# Fermi energy and core radius of indium from long-wavelength electron–phonon coupling

A long-wavelength longitudinal phonon in a metal carries information about the electrons and about the ion cores. Charge neutrality separates the two: the limit $q\to0$ of the coupling gives the Fermi energy $E_F$, and the first correction in $q^2$ then gives the size of the core. This page extracts both from five couplings and follows the data errors to the results.

## Data and model

An indium contact layer is modelled as a bulk crystal with one atom of mass $M$ = 114.82 amu per primitive cell. It has $N$ cells of volume $\Omega_0$, and each atom supplies $Z$ free electrons of mass $m$. The phonon wavevector $q$ lies in a direction in which the mode is purely longitudinal.

The values below are made for the exercise, in the form a linear-response calculation would yield. They list the phonon energy $\hbar\omega$ and the coupling normalised to one cell, $G=\sqrt N\,|g|$.

| $q$ (Å⁻¹) | $\hbar\omega$ (meV) | $G$ (meV) |
|---|---|---|
| 0.10 | 1.645 | 60.4 |
| 0.20 | 3.279 | 84.1 |
| 0.30 | 4.892 | 101.5 |
| 0.40 | 6.473 | 114.5 |
| 0.50 | 8.012 | 123.4 |

The exercise assigns independent relative standard errors of 0.3 % to each $G$ and 0.2 % to each $\hbar\omega$. The wavevectors and the mass carry no error. The unknowns are $E_F$ and a core radius $r_c$.

The premises are:

- The electrons respond linearly, as independent particles, to the total electrostatic potential energy.
- Their response is static, and the temperature is zero.
- Each ion is an empty core: its potential energy for an electron is zero for $r<r_c$ and $-Ze^2/(4\pi\varepsilon_0 r)$ outside, with $e>0$.

The screened form factor is defined per atom as

$$w(q)=\frac{1}{\Omega_0}\int v(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r ,$$

where $v$ is the screened potential energy around one ion. With this convention $w$ is an energy.

## From the form factor to the coupling

Plane waves normalised to the volume $N\Omega_0$ give, for an ion at $\mathbf R$,

$$\langle \mathbf k+\mathbf q|v(\mathbf r-\mathbf R)|\mathbf k\rangle=\frac{w(q)}{N}\,e^{-i\mathbf q\cdot\mathbf R}.$$

A small displacement $\mathbf u$ of the ion changes this element by the factor $-i\mathbf q\cdot\mathbf u$. In second quantisation the displacement contains, for each mode, the amplitude $\sqrt{\hbar/(2NM\omega)}$ times a unit polarisation vector and the phase $e^{i\mathbf q\cdot\mathbf R}$. The two phases cancel, so the sum over ions gives $N$ equal terms. For longitudinal polarisation the product of $\mathbf q$ and the polarisation vector has magnitude $q$, hence

$$|g|=q\,|w(q)|\sqrt{\frac{\hbar}{2NM\omega}},\qquad |w(q)|=\frac{G}{q}\sqrt{\frac{2M\omega}{\hbar}} .$$

The second relation turns each row of the table into a value of $|w|$ without any assumption about the core.

## Neutrality fixes the limit

Let $\nu$ be the Fourier component of the electron number gathered around one ion. First-order perturbation theory gives

$$\nu=-w\,\frac4N\sum_{k<k_F}\mathcal P\frac{1}{\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}},$$

where $\mathcal P$ denotes the principal value, $\varepsilon_{\mathbf k}=\hbar^2k^2/2m$, and the sum counts each wavevector once, with spin contained in the factor 4. The angular integral produces a logarithm. With $x=q/2k_F$ and the density of states $N_{\rm tot}$ at $E_F$, per atom and for both spins, the result is

$$\nu=-N_{\rm tot}F(x)\,w,$$

$$F(x)=\frac1{2x}\int_0^1 s\ln\left|\frac{s+x}{s-x}\right|ds=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right| .$$

This is the static Lindhard function, with $F(0)=1$.

The total potential is the bare ionic one, $w_b$, plus the Coulomb potential of the gathered electrons:

$$w=w_b+\frac{e^2\nu}{\varepsilon_0\Omega_0q^2}.$$

For the empty core, the radial Fourier integral of the full Coulomb tail is multiplied by $\cos(qr_c)$, because the removed interior contributes $\int_0^{r_c}q\sin(qr)\,dr=1-\cos(qr_c)$. Therefore

$$w_b=-\frac{Ze^2}{\varepsilon_0\Omega_0q^2}\cos(qr_c).$$

Solving for $w$, with $k_{TF}^2=e^2N_{\rm tot}/(\varepsilon_0\Omega_0)$, gives

$$w(q)=-\frac{Z}{N_{\rm tot}}\;\frac{\cos(qr_c)}{F(q/2k_F)+q^2/k_{TF}^2}.$$

As $q\to0$ the fraction tends to 1, and $w\to-Z/N_{\rm tot}$. Then $\nu\to Z$: the gathered electrons neutralise the ion. The same limit follows for any core potential that adds a finite term to the $q^{-2}$ Coulomb part of $w_b$, since the denominator of the screened potential diverges as $q^{-2}$ and suppresses that term.

For free electrons the density of states is proportional to $\sqrt E$. Its integral up to $E_F$ must hold $Z$ electrons, so $Z=\tfrac23E_FN_{\rm tot}$ and

$$w(q\to0)=-\frac{Z}{N_{\rm tot}}=-\frac{2E_F}{3},\qquad |g|\to\frac{2E_F}{3}\,q\sqrt{\frac{\hbar}{2NM\omega}} .$$

The core radius is absent from both limits.

## The first correction contains the core

The smallest $q$ in the table is finite, so the limit has to be reached by extrapolation. The Lindhard function expands as

$$F(x)=1-\frac{x^2}{3}-\frac{x^4}{15}-\dots$$

Taking the logarithm of $|w|$ gives

$$\ln|w|=\ln\frac{2E_F}{3}-Bq^2+Cq^4+\dots,$$

$$B=\frac{r_c^2}{2}+a,\qquad a=\frac1{k_{TF}^2}-\frac1{12k_F^2},$$

$$C=\frac{a^2}{2}+\frac1{240k_F^4}-\frac{r_c^4}{12}.$$

The electronic part $a$ is a function of $E_F$ alone, because for free electrons

$$k_F=\frac{\sqrt{2mE_F}}{\hbar},\qquad k_{TF}^2=\frac{4k_F}{\pi a_0},$$

with the Bohr radius $a_0$. This orders the inversion: the intercept gives $E_F$, then $E_F$ gives $a$, and the slope minus $a$ gives $r_c$.

## Fit

Define $t_i=q_i^2$ and $y_i=\ln(|w_i|/1\ \text{eV})$. The table of couplings becomes:

| $q$ (Å⁻¹) | $\lvert w\rvert$ (eV) | $y$ |
|---|---|---|
| 0.10 | 5.742 | 1.7478 |
| 0.20 | 5.644 | 1.7305 |
| 0.30 | 5.546 | 1.7132 |
| 0.40 | 5.398 | 1.6860 |
| 0.50 | 5.178 | 1.6444 |

The relative errors are equal in all rows, so the line $y=A-Bt$ is fitted with equal weights. With means $\bar t$, $\bar y$ and $S=\sum_i(t_i-\bar t)^2$,

$$B=-\frac1S\sum_i(t_i-\bar t)\,y_i,\qquad A=\bar y+B\bar t .$$

The fit gives $A$ = 1.7504 and $B$ = 0.4188 Å². The Fermi energy follows from $E_F=\tfrac32e^A\times1$ eV:

$$E_F:$$ 8.636 eV.

This value gives $k_F$ = 1.506 Å⁻¹, $1/k_{TF}^2$ = 0.2761 Å² and $a$ = 0.2393 Å². The part of the slope left for the core is $B-a$ = 0.1796 Å², and $r_c=\sqrt{2(B-a)}$ yields

$$r_c:$$ 0.599 Å.

The extrapolation to $q\to0$ and the separation of the slope into its two parts are shown by plotting the five $y_i$ against $q^2$, together with the fitted line and a line that keeps only the electronic part $a$, evaluated at $E_F$ = 8.636 eV. Both lines start from the intercept $A$, which gives the Fermi energy. The gap that opens between them is the core contribution $r_c^2q^2/2$.

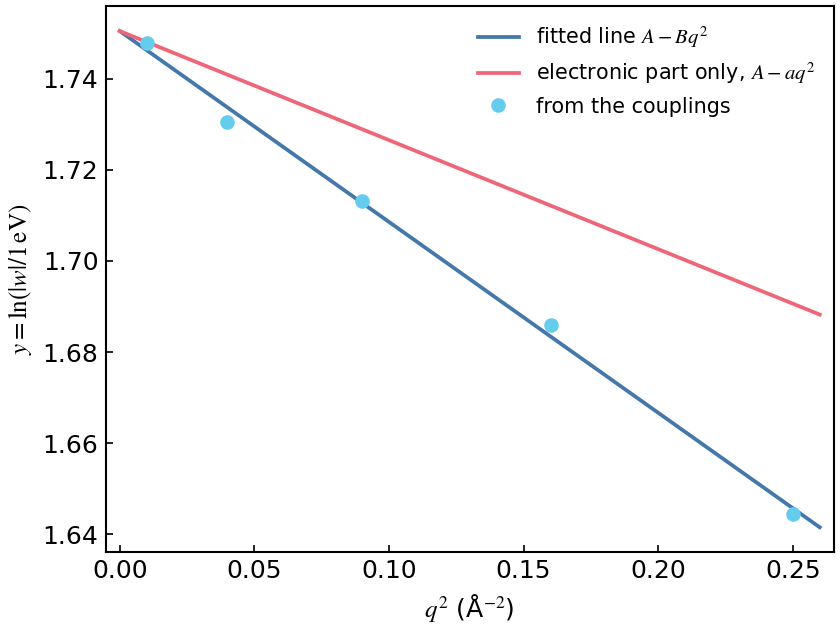

Averaging the five $y_i$ without a slope would replace $A$ by $\bar y=A-B\bar t$. The resulting Fermi energy would be 8.25 eV. The displacement $B\bar t$ of the intercept is more than ten times its standard error, which is derived next.

## How random errors carry through

Since $|w|\propto G\sqrt\omega$, a relative error in $G$ enters $y$ in full and one in $\omega$ enters by half. For independent errors,

$$\sigma_y^2=\sigma_G^2+\tfrac14\sigma_\omega^2,$$

where $\sigma_G$ and $\sigma_\omega$ are relative errors. This gives $\sigma_y$ = 0.316 %.

The fitted quantities are linear in the $y_i$:

$$\frac{\partial B}{\partial y_i}=-\frac{t_i-\bar t}{S},\qquad \frac{\partial A}{\partial y_i}=\frac15-\frac{\bar t\,(t_i-\bar t)}{S}.$$

Summing squares and products of these weights gives

$$\sigma_B^2=\frac{\sigma_y^2}{S},\qquad \sigma_A^2=\sigma_y^2\left(\frac15+\frac{\bar t^2}{S}\right),\qquad \operatorname{cov}(A,B)=\frac{\bar t\,\sigma_y^2}{S}.$$

The covariance is positive: a steeper line meets the axis higher. Because $\delta E_F/E_F=\delta A$, the standard error of the Fermi energy is $E_F\sigma_A$ = 0.020 eV.

The core radius depends on $B$ directly and on $A$ through $a(E_F)$. The terms of $a$ scale as $E_F^{-1/2}$ and $E_F^{-1}$, so

$$\delta a=-c\,\delta A,\qquad c=\frac1{2k_{TF}^2}-\frac1{12k_F^2}.$$

From $r_c^2/2=B-a$ it follows that $r_c\,\delta r_c=\delta B+c\,\delta A$, and

$$\sigma_{r_c}=\frac1{r_c}\sqrt{\sigma_B^2+c^2\sigma_A^2+2c\operatorname{cov}(A,B)} .$$

With $c$ = 0.1013 Å² the result is $\sigma_{r_c}$ = 0.028 Å. In relative terms, the core radius is less well determined than the Fermi energy.

The leverage of each row is visible in its weights. A relative change of 1 % in one $G$, with the other rows fixed, shifts the results to first order as follows.

| $q$ (Å⁻¹) | shift of $E_F$ (eV) | shift of $r_c$ (Å) |
|---|---|---|
| 0.10 | 0.043 | 0.045 |
| 0.20 | 0.035 | 0.032 |
| 0.30 | 0.022 | 0.009 |
| 0.40 | 0.005 | -0.022 |
| 0.50 | -0.018 | -0.063 |

Raising the coupling at the largest $q$ lowers the inferred $E_F$, because it flattens the line and thereby lowers its intercept.

## Shared errors and the truncated series

A calibration error common to all $G$ does not average out. If every $G$ is too large by a relative amount $\eta$, each $y_i$ rises by $\eta$ to first order. Then $A$ rises by $\eta$ and $B$ stays fixed, so

$$\delta E_F=\eta E_F,\qquad \delta r_c=\frac{c\,\eta}{r_c}.$$

For an assumed $\eta$ = 1 % the shifts are 0.086 eV and 0.0017 Å. The first exceeds the random error of $E_F$, while the second is smaller than the random error of $r_c$. The core radius is protected because it comes mainly from the relative fall of $|w|$ with $q$, which a common factor leaves unchanged. A common relative error in $\omega$ or in $M$ acts in the same way with $\eta$ replaced by half that error, since $|w|\propto\sqrt{M\omega}$.

The straight line also omits $Cq^4$. Fitting a line to data that contain this term shifts the parameters by

$$\Delta B=-\frac CS\sum_i(t_i-\bar t)\,t_i^2,\qquad \Delta A=\frac C5\sum_it_i^2+\bar t\,\Delta B .$$

At the inferred parameters, $C$ = 0.0187 Å⁴. The corresponding shifts are -0.0015 eV in $E_F$ and -0.0082 Å in $r_c$. Each is smaller in magnitude than half the random standard error of its parameter, so the straight line suffices for these data.

## Checking the inversion

The residuals of the fit give

$$\chi^2=\frac1{\sigma_y^2}\sum_i(y_i-A+Bt_i)^2,$$

with the value 2.1. Five data and two fitted parameters leave 3 degrees of freedom, which is the expectation value of $\chi^2$ for correctly stated errors. The scatter is therefore compatible with the stated errors.

A second check returns to the formula for $w(q)$ before its expansion. Inserting the inferred $E_F$ and $r_c$ and the listed phonon energies gives the following couplings.

| $q$ (Å⁻¹) | $G$, data (meV) | $G$, model (meV) |
|---|---|---|
| 0.10 | 60.4 | 60.3 |
| 0.20 | 84.1 | 84.4 |
| 0.30 | 101.5 | 101.5 |
| 0.40 | 114.5 | 114.3 |
| 0.50 | 123.4 | 123.7 |

Every model value lies within $2\sigma_y$ of its datum in relative terms.

The parameters behind the table can now be stated. The couplings were made from the unexpanded formula with $E_F$ = 8.63 eV and an assumed $r_c$ = 0.60 Å, then scattered and rounded. Both inferred values lie within one standard error of these inputs.

## What the couplings leave open

The valence $Z$ cannot be inferred from this table. It cancels from $Z/N_{\rm tot}=2E_F/3$, and $k_F$ and $k_{TF}$ depend on $E_F$ alone. A separate value of $Z$ is needed to obtain quantities per atom:

$$N_{\rm tot}=\frac{3Z}{2E_F},\qquad \Omega_0=\frac{3\pi^2Z}{k_F^3}.$$

With an assumed $Z$ = 3 the model gives $N_{\rm tot}$ = 0.521 states per eV and atom, and $\Omega_0$ = 26.0 Å³. Their relative standard errors are $\sigma_A$ and $\tfrac32\sigma_A$, because $k_F^3\propto E_F^{3/2}$.

The slope also tells where the limiting coupling formula can be used without a core radius. To leading order, $|w|$ has fallen by 1 % from $2E_F/3$ at $q=\sqrt{1/(100B)}$, which is 0.155 Å⁻¹ here. At this wavevector, a Fermi energy computed as $\tfrac32|w|$ from a single coupling is therefore 1 % too low.